## The spectral theorem and Sylvester's projector formula

Operators act on a complex Hilbert space of finite dimension $N$ and are identified with their matrices in an orthonormal basis. The inner product $\langle u|v\rangle$ is antilinear in its first argument, $\|v\|^2=\langle v|v\rangle$, and the adjoint is defined by $\langle u|A^\dagger v\rangle=\langle Au|v\rangle$. A star denotes complex conjugation and $I$ is the identity.

An operator is **normal** if

$$[A,A^\dagger]=AA^\dagger-A^\dagger A=0 .$$

Hermitian operators ($A^\dagger=A$) and unitary operators ($A^\dagger A=AA^\dagger=I$) satisfy this condition. An operator is **unitarily diagonalisable** if $A=UDU^\dagger$ with $U$ unitary and $D$ diagonal. Written as $AU=UD$, this says that the columns of $U$ form an orthonormal basis of eigenvectors of $A$.

### Problem 1. Eigenvectors of a normal operator

Let $A$ be normal and $A|v\rangle=a|v\rangle$. Show that $A^\dagger|v\rangle=a^*|v\rangle$, and that eigenvectors belonging to different eigenvalues are orthogonal.

**Solution.** Put $C=A-aI$. Multiples of the identity commute with every operator, so $[C,C^\dagger]=[A,A^\dagger]=0$. Hence

$$\|C^\dagger v\|^2=\langle v|CC^\dagger|v\rangle=\langle v|C^\dagger C|v\rangle=\|Cv\|^2=0 .$$

A vector of zero norm vanishes, and $C^\dagger=A^\dagger-a^*I$. Therefore

$$A^\dagger|v\rangle=a^*|v\rangle,\qquad \langle v|A=a\langle v| , \tag{1}$$

where the second relation is the adjoint of the first.

Now let $A|u\rangle=a'|u\rangle$. In $\langle v|A|u\rangle$ the operator can act to the right, giving $a'\langle v|u\rangle$, or to the left by (1), giving $a\langle v|u\rangle$. Thus $(a-a')\langle v|u\rangle=0$, and $a\ne a'$ implies $\langle v|u\rangle=0$.

### Problem 2. The spectral theorem

Prove that $A$ is unitarily diagonalisable if and only if $[A,A^\dagger]=0$.

**Solution.** Suppose that $A=UDU^\dagger$. Then $A^\dagger=UD^\dagger U^\dagger$, and

$$[A,A^\dagger]=U[D,D^\dagger]U^\dagger=0 ,$$

because diagonal matrices commute.

For the converse, use induction on $N$. For $N=1$ every matrix is diagonal. Let $N>1$, and suppose the statement holds in dimension $N-1$. By the fundamental theorem of algebra, $\det(A-zI)$ has a complex root $a$, so $A$ has a normalised eigenvector $|v\rangle$ with eigenvalue $a$. Let $W$ be the subspace of vectors orthogonal to $|v\rangle$; its dimension is $N-1$. For $|w\rangle$ in $W$,

$$\langle v|A|w\rangle=a\langle v|w\rangle=0,\qquad \langle v|A^\dagger|w\rangle=a^*\langle v|w\rangle=0 .$$

The first relation uses normality through (1), and the second is the adjoint of the eigenvalue equation applied to $|w\rangle$. Both $A$ and $A^\dagger$ therefore map $W$ into itself.

The defining relation of the adjoint holds in particular for pairs of vectors in $W$, so the restriction of $A^\dagger$ to $W$ is the adjoint of the restriction of $A$. The two restrictions commute because $A$ and $A^\dagger$ do. By the induction hypothesis, $W$ has an orthonormal basis of eigenvectors of $A$. Adding $|v\rangle$ gives such a basis for the whole space.

### Problem 3. Projectors and functions of an operator

Let $A$ be normal, with **distinct** eigenvalues $a_1,\dots,a_r$. Resolve $A$ into orthogonal projectors, define $f(A)$, and express each projector through $A$ and its eigenvalues, without using eigenvectors.

**Solution.** Label the orthonormal eigenbasis of Problem 2 as $|k,s\rangle$, where $s=1,\dots,g_k$ and $g_k$ is the multiplicity of $a_k$. Define

$$P_k=\sum_{s=1}^{g_k}|k,s\rangle\langle k,s| .$$

Orthonormality and completeness of the basis give

$$P_k^\dagger=P_k,\qquad P_jP_k=\delta_{jk}P_k,\qquad \sum_kP_k=I,\qquad \operatorname{Tr}P_k=g_k . \tag{2}$$

Since $AP_k=a_kP_k$, multiplying the completeness relation by $A$ yields

$$A=\sum_{k=1}^r a_kP_k . \tag{3}$$

When (3) is raised to a power, the cross terms vanish by (2), so $A^m=\sum_k a_k^mP_k$. By linearity every polynomial $f$ obeys

$$f(A)=\sum_{k=1}^r f(a_k)P_k . \tag{4}$$

A power series that converges at each $a_k$ obeys (4) as well, because its partial sums do and the sum over $k$ is finite. For any other function defined on the eigenvalues, we take (4) as the definition of $f(A)$.

To isolate one projector, choose a polynomial that equals one at $a_k$ and zero at the other eigenvalues. The Lagrange polynomial

$$L_k(z)=\prod_{j\ne k}\frac{z-a_j}{a_k-a_j}$$

has this property, and its denominators are nonzero because the $a_j$ are distinct. Inserting it in (4) gives **Sylvester's formula**,

$$P_k=\prod_{j\ne k}\frac{A-a_jI}{a_k-a_j},\qquad f(A)=\sum_{k=1}^r f(a_k)\prod_{j\ne k}\frac{A-a_jI}{a_k-a_j} . \tag{5}$$

The factors commute, and for $r=1$ the empty product is $I$. Each eigenvalue enters once, whatever its multiplicity.

Formula (5) shows that $P_k$ is independent of the basis chosen within a degenerate eigenspace, and that every function of $A$ is a polynomial in $A$ of degree at most $r-1$. By (4), $f(A)$ is diagonal in the basis $|k,s\rangle$ and hence normal. Its projector for an eigenvalue $\lambda$ is the sum of those $P_k$ for which $f(a_k)=\lambda$.

### Problem 4. Hermitian and unitary operators

(a) Show that a normal operator is Hermitian if and only if its eigenvalues are real, and unitary if and only if they have modulus one. Show that the numbers $\|P_k\psi\|^2$ add up to one for a normalised state $|\psi\rangle$.

(b) Show that these statements fail without normality, using

$$B=\begin{pmatrix}1&b\\0&-1\end{pmatrix},\qquad b\ \text{real},\quad b\neq0 .$$

**Solution.** (a) The projectors are Hermitian, so the adjoint of (3) is $A^\dagger=\sum_k a_k^*P_k$. With (2),

$$A-A^\dagger=\sum_k(a_k-a_k^*)P_k,\qquad A^\dagger A-I=\sum_k\left(|a_k|^2-1\right)P_k .$$

A combination $\sum_k c_kP_k$ vanishes if and only if all $c_k$ vanish, since multiplication by $P_j$ leaves $c_jP_j$ and $P_j\ne0$. Thus $A=A^\dagger$ is equivalent to $a_k=a_k^*$ for all $k$. Likewise $A^\dagger A=AA^\dagger=I$ is equivalent to $|a_k|=1$ for all $k$.

Again by (2),

$$\|P_k\psi\|^2=\langle\psi|P_k|\psi\rangle,\qquad \sum_k\|P_k\psi\|^2=\langle\psi|\psi\rangle=1 . \tag{6}$$

For a Hermitian observable, the Born rule identifies these numbers with the probabilities of the outcomes $a_k$.

(b) Direct multiplication gives

$$[B,B^\dagger]=\begin{pmatrix}b^2&-2b\\-2b&-b^2\end{pmatrix}\ne0 .$$

The eigenvalues $\pm1$ are real and of modulus one, yet $B$ is not normal and so is neither Hermitian nor unitary. The products in (5) become $Q_\pm=(I\pm B)/2$, or

$$Q_+=\begin{pmatrix}1&b/2\\0&0\end{pmatrix},\qquad Q_-=\begin{pmatrix}0&-b/2\\0&1\end{pmatrix}.$$

Since $B^2=I$, they satisfy $Q_\pm^2=Q_\pm$, $Q_+Q_-=0$ and $Q_++Q_-=I$, but they are not Hermitian. For $\psi=(0,1)^{\mathsf T}$ one finds $\|Q_+\psi\|^2+\|Q_-\psi\|^2=1+b^2/2$, in place of (6).

### Problem 5. The cyclic shift on the benzene ring

Model the benzene ring by six equivalent sites, each carrying one orbital $|n\rangle$, with $n=0,\dots,5$ counted modulo 6. Assume the orbitals to be orthonormal. Define the shift by $S|n\rangle=|n+1\rangle$. Find its eigenvalues and projectors.

**Solution.** The shift permutes an orthonormal basis, so it is unitary, with $S^\dagger=S^{-1}$, and Problems 1 to 4 apply. Six shifts restore every site: $S^6=I$. Each eigenvalue is therefore a sixth root of unity. With $\omega=e^{i\pi/3}$, define

$$|\phi_k\rangle=\frac1{\sqrt6}\sum_{n=0}^5\omega^{-kn}|n\rangle,\qquad k=0,\dots,5 .$$

Relabelling $n+1\to n$ gives $S|\phi_k\rangle=\omega^k|\phi_k\rangle$. All six roots $a_k=\omega^k$ thus occur, each once, and each has modulus one as Problem 4 requires.

To evaluate (5), use $\prod_j(z-a_j)=z^6-1$ and $a_k^6=1$:

$$\prod_{j\ne k}(z-a_j)=\frac{z^6-a_k^6}{z-a_k}=\sum_{m=0}^5a_k^{5-m}z^m .$$

At $z=a_k$ the sum equals $6a_k^5$, which is the denominator of $L_k$. Hence

$$P_k=\frac{1}{6}\sum_{m=0}^5\omega^{-km}S^m,\qquad \langle n|P_k|n'\rangle=\frac{1}{6}\,\omega^{-k(n-n')} . \tag{7}$$

These are the matrix elements of $|\phi_k\rangle\langle\phi_k|$, so the polynomial and the eigenvector constructions agree.

### Problem 6. Levels and bond orders of the ring

Give the model the Hückel Hamiltonian

$$H=\varepsilon I-JK,\qquad K=S+S^\dagger ,$$

with an arbitrary real site energy $\varepsilon$ and a positive nearest-neighbour hopping energy $J$, assumed to be 2.5 eV. Find the levels and their projectors. For six electrons, assumed not to interact, find the ground-state energy and the spin-summed one-particle density matrix $\rho$. Its diagonal elements are the site populations, and its off-diagonal elements define the bond orders.

**Solution.** The Hermitian operator $K$ is the function $z+z^{-1}$ of $S$. By (4), its eigenvalues are $\kappa=2\cos(\pi k/3)$, which take the four distinct values $2,1,-1,-2$. The levels are $E_\kappa=\varepsilon-\kappa J$.

Call the projectors of $K$ and $H$ by the name $\Pi_\kappa$. Formula (5), applied to $K$, has three factors for each of them. For example,

$$\Pi_1=\frac{(K-2I)(K+I)(K+2I)}{(1-2)(1+1)(1+2)} .$$

The four results are

$$\Pi_{\pm2}=\frac{(K^2-I)(2I\pm K)}{12},\qquad \Pi_{\pm1}=\frac{(4I-K^2)(I\pm K)}{6} .$$

Introduce $M=S^2+S^{-2}$, which connects second neighbours; $S^3=S^{-3}$ connects opposite sites. Then $K^2=2I+M$ and $KM=K+2S^3$, so that

$$\Pi_{\pm2}=\frac{I\pm K+M\pm S^3}{6},\qquad \Pi_{\pm1}=\frac{2I\pm K-M\mp2S^3}{6} . \tag{8}$$

The matrices $K$, $M$ and $S^3$ have zero diagonals, so the traces follow from the coefficient of $I$. Comparison with (7) identifies each $\Pi_\kappa$ as a sum of shift projectors, in agreement with Problem 3.

| $\kappa$ | Level | Projector | Multiplicity $\operatorname{Tr}\Pi_\kappa$ |
|---|---|---|---|
| $2$ | $\varepsilon-2J$ | $P_0$ | 1 |
| $1$ | $\varepsilon-J$ | $P_1+P_5$ | 2 |
| $-1$ | $\varepsilon+J$ | $P_2+P_4$ | 2 |
| $-2$ | $\varepsilon+2J$ | $P_3$ | 1 |

By the Pauli principle each orbital holds two electrons of opposite spin, so the ground state fills the levels $\kappa=2$ and $\kappa=1$. Thus $\rho=f(H)$, with $f=2$ below $\varepsilon$ and $f=0$ above it. Equations (4) and (8) turn this step function into

$$\rho=2(\Pi_2+\Pi_1)=I+\frac{2}{3}K-\frac{1}{3}S^3 .$$

Every site has population one. The bond order is $2/3$ between neighbours, zero between second neighbours and $-1/3$ between opposite sites. The ground-state energy is

$$\operatorname{Tr}(\rho H)=2(\varepsilon-2J)+4(\varepsilon-J)=6\varepsilon-8J .$$

In the model this lies 20 eV below the energy $6\varepsilon$ of six electrons on uncoupled sites. The gap $2J$ between the highest filled and the lowest empty level is 5 eV.

### Problem 7. Motion around the ring

A single electron, governed by the same time-independent $H$, occupies site 0 at time $t=0$. Find the probabilities of the outcomes of an energy measurement. If no measurement intervenes, find the largest probability that the electron reaches the opposite site, and the first time at which it returns to site 0 with certainty.

**Solution.** By (6), the energy $E_\kappa$ has probability $\langle0|\Pi_\kappa|0\rangle$. From (8), the probabilities are $1/6$, $1/3$, $1/3$ and $1/6$ in order of increasing energy.

The Schrödinger equation gives the evolution operator

$$e^{-iHt/\hbar}=e^{-i\varepsilon t/\hbar}\,e^{i\theta K},\qquad \theta=\frac{Jt}{\hbar} .$$

It is normal with eigenvalues of modulus one, and hence unitary by Problem 4. The prefactor is a common phase and drops out of the probabilities. Inserting (8) in (4) and collecting terms,

$$e^{i\theta K}=\sum_\kappa e^{i\kappa\theta}\,\Pi_\kappa=G_0I+G_1K+G_2M+G_3S^3 ,$$

where

$$G_0=\frac{\cos2\theta+2\cos\theta}{3},\qquad G_1=\frac{i(\sin2\theta+\sin\theta)}{3},$$

$$G_2=\frac{\cos2\theta-\cos\theta}{3},\qquad G_3=\frac{i(\sin2\theta-2\sin\theta)}{3} .$$

A site $d$ steps from site 0 is occupied with probability $|G_d|^2$. There are two such sites for $d=1$ and for $d=2$, so unitarity reads $|G_0|^2+2|G_1|^2+2|G_2|^2+|G_3|^2=1$.

The extrema of $\sin2\theta-2\sin\theta$ satisfy

$$2\cos2\theta-2\cos\theta=2(2\cos\theta+1)(\cos\theta-1)=0 .$$

The root $\cos\theta=1$ gives $G_3=0$. The root $\cos\theta=-1/2$ gives the maximum $|G_3|^2=3/4$, first reached at $\theta=2\pi/3$. There $G_1=G_2=0$ and

$$e^{2\pi iK/3}=-\frac{1}{2}\left(I+i\sqrt{3}\,S^3\right).$$

The electron is then on the opposite site with probability $3/4$ and on its starting site with probability $1/4$. For the assumed $J$, this happens at the time $2\pi\hbar/(3J)$, which is 0.551 fs.

For the return, write $G_0=(2\cos^2\theta+2\cos\theta-1)/3$. This ranges from $-1/2$ to $1$, and $|G_0|=1$ requires $\cos\theta=1$. The first return therefore occurs at $\theta=2\pi$. Since all four $\kappa$ are integers, every phase $e^{i\kappa\theta}$ then equals one, and $e^{2\pi iK}=\sum_\kappa\Pi_\kappa=I$. Every one-electron state of the model ring is thus restored, up to a common phase, after the time $2\pi\hbar/J$, which is 1.65 fs.

Two peaks of height $3/4$, at 0.551 fs and 1.10 fs, stand out when the probability $|G_3|^2$ of the opposite site is plotted against time for $J=2.5$ eV. At both, the remaining $1/4$ lies on the starting site, whose probability $|G_0|^2$ is drawn alongside. That curve stays at or below $1/4$ through the middle of the period and climbs back to one only at 1.65 fs.

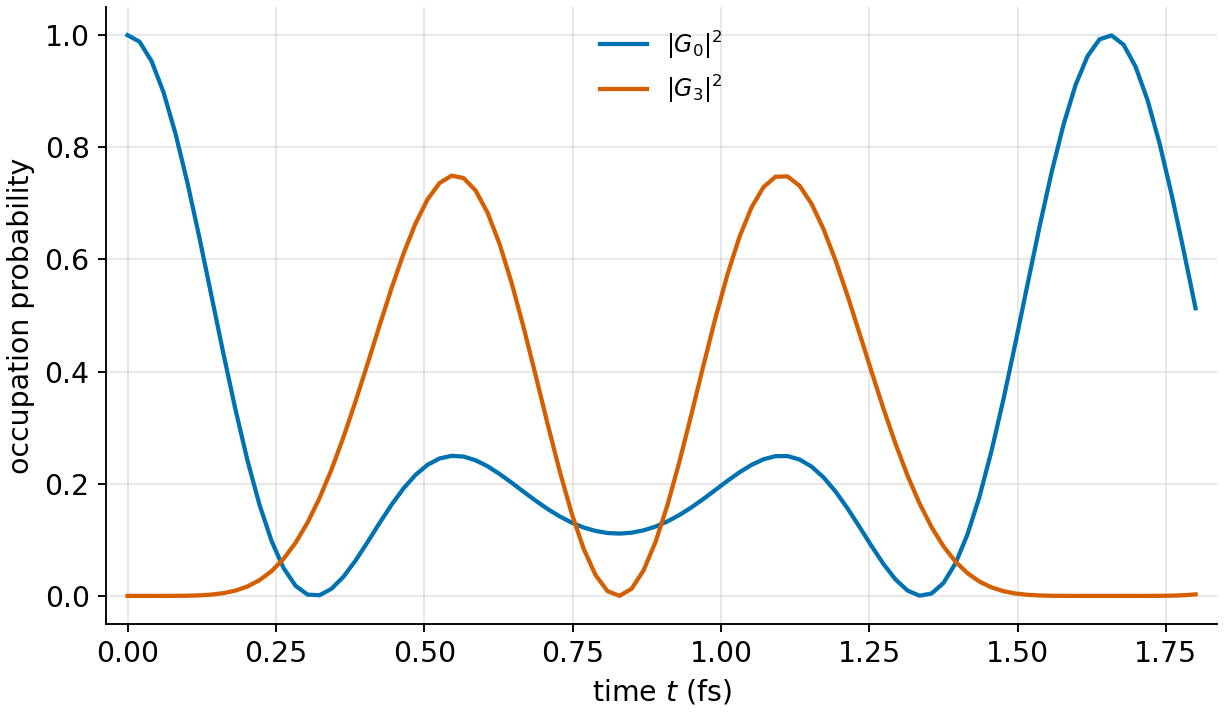

